Dear colleague,

A particle that exchanges ions through its outer surface, and has no other outlet, behaves at low frequency as a resistor in series with a capacitor. The resistor depends on the shape of the particle: it is $R/3$ for a film, $R/4$ for a cylinder and $R/5$ for a sphere, with the same definition of $R$ in each case. Here is the derivation, followed by the numbers for a graphite sphere.

## Premises and conventions

Let $m=1,2,3$ stand for film, cylinder and sphere. The length $L$ is the film thickness or the radius, and $r$ runs from the blocked face, the axis or the centre ($r=0$) to the open surface ($r=L$). The open surface has area $A$. The film is blocked at its back and edges, the cylinder at its end faces. The volume is then $V=AL/m$ in all three cases.

I assume the following.

1. The guest concentration $c$ (amount per volume) depends on $r$ and time $t$ alone and obeys Fick's laws with a constant, isotropic diffusion coefficient $D$. The host keeps its volume.
2. The electrode potential $E$ is a function of the surface concentration, with slope $E'=dE/dc<0$ at the working point.
3. Inserting one guest ion takes up $n$ electrons. All the current $I$ serves insertion or removal, and no other voltage drop is counted.
4. The perturbation is small enough to linearise, and it varies as $e^{j\omega t}$ with $\omega>0$.

Current is positive when guest ions leave the particle (oxidation), and the impedance is $Z=\hat E/\hat I$, where hats mark complex amplitudes.

## From diffusion to impedance

Set $\rho=r/L$, $\tau=L^2/D$ and $s=\sqrt{j\omega\tau}$. Write the concentration amplitude as $\hat c=B\,u(\rho)$ with a constant $B$. Fick's second law becomes

$$\frac{1}{\rho^{m-1}}\frac{d}{d\rho}\left(\rho^{m-1}\frac{du}{d\rho}\right)=s^2u. \tag{1}$$

No ions may enter at $\rho=0$, so $\rho^{m-1}u'\to0$ there.

At the surface, the inward flux is $+D\,\partial c/\partial r$, because ions move in when the concentration rises towards the outside. Insertion counts as negative current, hence

$$\hat I=-\frac{nFAD}{L}\,B\,u'(1),\qquad \hat E=E'B\,u(1)=-|E'|\,B\,u(1).$$

The two minus signs cancel in the quotient, and so does $B$:

$$Z=R\,\frac{u(1)}{u'(1)},\qquad R=\frac{|E'|\,L}{nFAD}. \tag{2}$$

The division is allowed because $u'(1)\neq0$. To see this, multiply (1) by $\rho^{m-1}u^*$ and integrate by parts:

$$u^*(1)\,u'(1)-\int_0^1\rho^{m-1}|u'|^2d\rho=s^2\int_0^1\rho^{m-1}|u|^2d\rho .$$

If $u'(1)$ vanished, the left side would be real. The right side is imaginary and nonzero, since $s^2=j\omega\tau$, which is a contradiction.

## The three shapes

**Film.** Equation (1) reads $u''=s^2u$, with solutions $\cosh s\rho$ and $\sinh s\rho$. The second has slope $s$ at $\rho=0$ and is excluded. With $u=\cosh s\rho$, we have $u'(1)=s\sinh s$.

**Cylinder.** Equation (1) is the modified Bessel equation of order zero, with solutions $I_0(s\rho)$ and $K_0(s\rho)$. Near the axis $K_0$ behaves as $-\ln\rho$, so $\rho\,dK_0/d\rho\to-1$. That is a line source, and it is excluded. Since $I_0'=I_1$, the choice $u=I_0(s\rho)$ gives $u'(1)=sI_1(s)$.

**Sphere.** Put $u=w/\rho$. Then $\rho^2u'=\rho w'-w$, whose derivative is $\rho w''$, and (1) reduces to $w''=s^2w$. The solution $w=\cosh s\rho$ gives $\rho^2u'\to-1$ at the centre, a point source, and is excluded. With $u=\sinh(s\rho)/(s\rho)$,

$$u(1)=\frac{\sinh s}{s},\qquad u'(1)=\cosh s-\frac{\sinh s}{s},\qquad \frac{u(1)}{u'(1)}=\frac{1}{s\coth s-1}.$$

Multiplying numerator and denominator by $\tanh s$ gives the form in the table.

| Shape | $m$ | $Z/R$ |
|---|---|---|
| Film | 1 | $\coth(s)/s$ |
| Cylinder | 2 | $I_0(s)/[s\,I_1(s)]$ |
| Sphere | 3 | $\tanh(s)/[s-\tanh(s)]$ |

Each entry is even in $s$, so the choice of sign of the square root does not matter.

## Separating the capacitor

Before taking any limit, split the surface concentration into its volume average and the rest. The average of $u$ over the particle is

$$\bar u=m\int_0^1\rho^{m-1}u\,d\rho .$$

Multiply (1) by $\rho^{m-1}$ and integrate from 0 to 1. The inner boundary contributes nothing, so

$$u'(1)=\frac{s^2}{m}\,\bar u .$$

This is the conservation of guest ions. Inserting $u(1)=\bar u+[u(1)-\bar u]$ in (2) gives

$$Z=\frac{mR}{j\omega\tau}+R\,\frac{u(1)-\bar u}{u'(1)}. \tag{3}$$

The first term is the impedance $1/(j\omega C)$ of a capacitor with

$$C=\frac{\tau}{mR}=\frac{nFAL}{m|E'|}=\frac{nFV}{|E'|}. \tag{4}$$

This insertion capacitance contains the volume and the slope of the potential, but not $D$. Equation (3) holds at every $\omega>0$ under the premises. The second term measures how far the surface runs ahead of the average.

## The low-frequency resistor

For the second term, solve (1) by a power series that starts with $u(0)=1$. Acting on $\rho^{2k}$, the left side of (1) gives $2k(2k+m-2)\rho^{2k-2}$. The coefficient of $\rho^{2k}$ is therefore the preceding one times $s^2/[2k(2k+m-2)]$, and

$$u=1+\frac{s^2\rho^2}{2m}+\frac{s^4\rho^4}{8m(m+2)}+\dots$$

The volume average of $\rho^{2k}$ is $m/(m+2k)$. At the surface $\rho^{2k}=1$, so each power contributes its coefficient times $2k/(m+2k)$ to the difference:

$$u(1)-\bar u=\frac{s^2}{m(m+2)}+\frac{s^4}{2m(m+2)(m+4)}+O(s^6),$$

$$u'(1)=\frac{s^2}{m}+\frac{s^4}{2m(m+2)}+O(s^6).$$

Dividing,

$$\frac{u(1)-\bar u}{u'(1)}=\frac{1}{m+2}\left[1+\frac{s^2}{2(m+4)}-\frac{s^2}{2(m+2)}+O(s^4)\right].$$

The two terms in $s^2$ combine to $-s^2/[(m+2)(m+4)]$. With $s^2=j\omega\tau$, equation (3) becomes

$$Z=\frac{R}{m+2}+\frac{mR}{j\omega\tau}-\frac{j\omega\tau R}{(m+2)^2(m+4)}+O(\omega^2\tau^2)R. \tag{5}$$

The first two terms are the result: $R/3$, $R/4$ or $R/5$ in series with the insertion capacitance. The third term is imaginary, so the real part departs from $R/(m+2)$ at second order in $\omega\tau$, not at first.

The shape enters through the average of $\rho^2$. At low frequency the varying part of the profile is a parabola, and a sphere has more of its volume near the surface than a film has. Its average concentration therefore lies closer to the surface value, and for equal $R$ its resistor is smaller.

Towards low frequency the real part of $Z/R$ levels off at a separate value for each shape, 1/3 for the film, 1/4 for the cylinder and 1/5 for the sphere; towards high frequency the three curves fall and draw together. They show the complete expressions from the table against $\omega\tau$, with $R$ and $\tau$ defined in the same way for every shape, and the horizontal lines mark $1/(m+2)$.

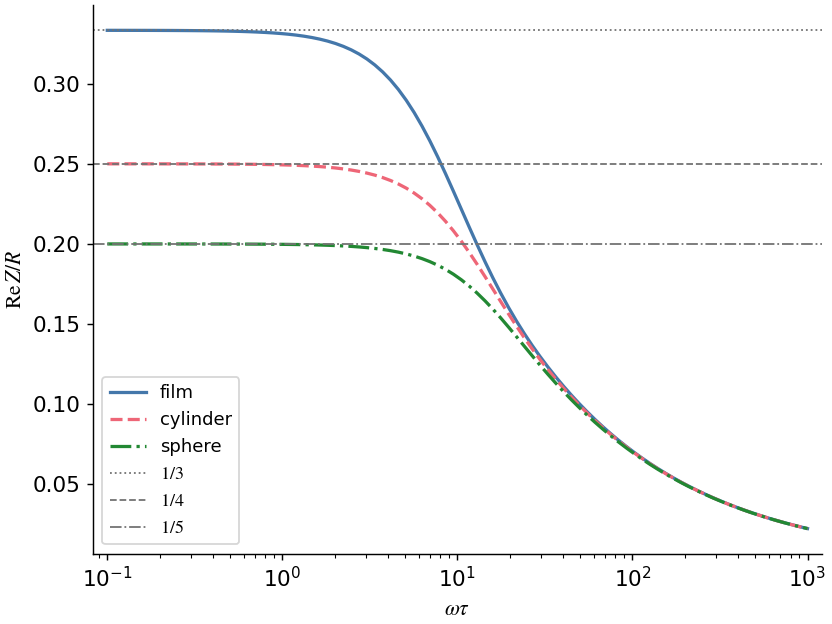

## What you can extract from a fit

Let $R_\mathrm{lf}=R/(m+2)$ be the low-frequency diffusion resistance, with any other series resistance already subtracted. Equation (4) gives $R_\mathrm{lf}C=\tau/[m(m+2)]$, so

$$D=\frac{L^2}{m(m+2)\,R_\mathrm{lf}\,C}. \tag{6}$$

The slope $E'$ and the area $A$ have dropped out. For $N$ identical particles in parallel, the resistance is divided by $N$ and the capacitance multiplied by $N$, so (6) is unchanged. The factor $m(m+2)$ is 3, 8 or 15. If you analyse spheres with the film formula and set $L$ equal to the radius, you obtain a diffusion coefficient five times too large.

## A graphite sphere

Take a spherical graphite particle of diameter 10 µm, so that $L=$ 5.00 µm, with Li⁺ as the guest and $n=1$. To turn a slope per site occupancy into a slope per concentration, we need the density of sites. The compiled lattice constants of graphite are $a=$ 2.461 Å (Wikipedia) and, along the stacking axis, $h=$ 6.7076 Å (Lebedeva 2016). The hexagonal cell of AB graphite has volume $\tfrac{\sqrt3}{2}a^2h$ and holds four carbon atoms, two in each of two layers.

The remaining inputs are assumed parameters of a model particle:

- one guest site per 6 carbon atoms, in a lattice that keeps its dimensions;
- a slope $dE/dx=$ −0.5 V, where $x$ is the fraction of sites occupied;
- a diffusion coefficient $D=$ 10⁻⁹ cm²/s.

The site concentration, with $N_\mathrm{A}$ the Avogadro constant, is

$$c_\mathrm{max}=\frac{4}{6N_\mathrm{A}\,\tfrac{\sqrt3}{2}a^2h},$$

which is 0.0315 mol/cm³. Since $x=c/c_\mathrm{max}$, the slope is $|E'|=|dE/dx|/c_\mathrm{max}=$ 15.9 V cm³/mol.

With $A=4\pi L^2$, the model particle has

- diffusion time $\tau=L^2/D=$ 250 s;
- resistance scale $R=|E'|/(4\pi nFDL)=$ 2.62 × 10⁷ Ω;
- low-frequency resistor $R/5=$ 5.24 × 10⁶ Ω;
- insertion capacitance $C=nFV/|E'|=$ 3.18 × 10⁻⁶ F.

Now apply a perturbation with a period of 10000 s. Then $\omega\tau=$ 0.157, which is below 1. The complete sphere formula gives

$$Z=Z'-jZ'',$$

with $Z'=$ 5.24 × 10⁶ Ω and $Z''=$ 5.01 × 10⁸ Ω. The real part differs from $R/5$ by a fraction 3.1 × 10⁻⁵ of $R/5$, and the imaginary part differs from that of the capacitor alone by a fraction 4.7 × 10⁻⁵. At this period, the model sphere is described by its resistor $R/5$ and its insertion capacitance to within those two fractions.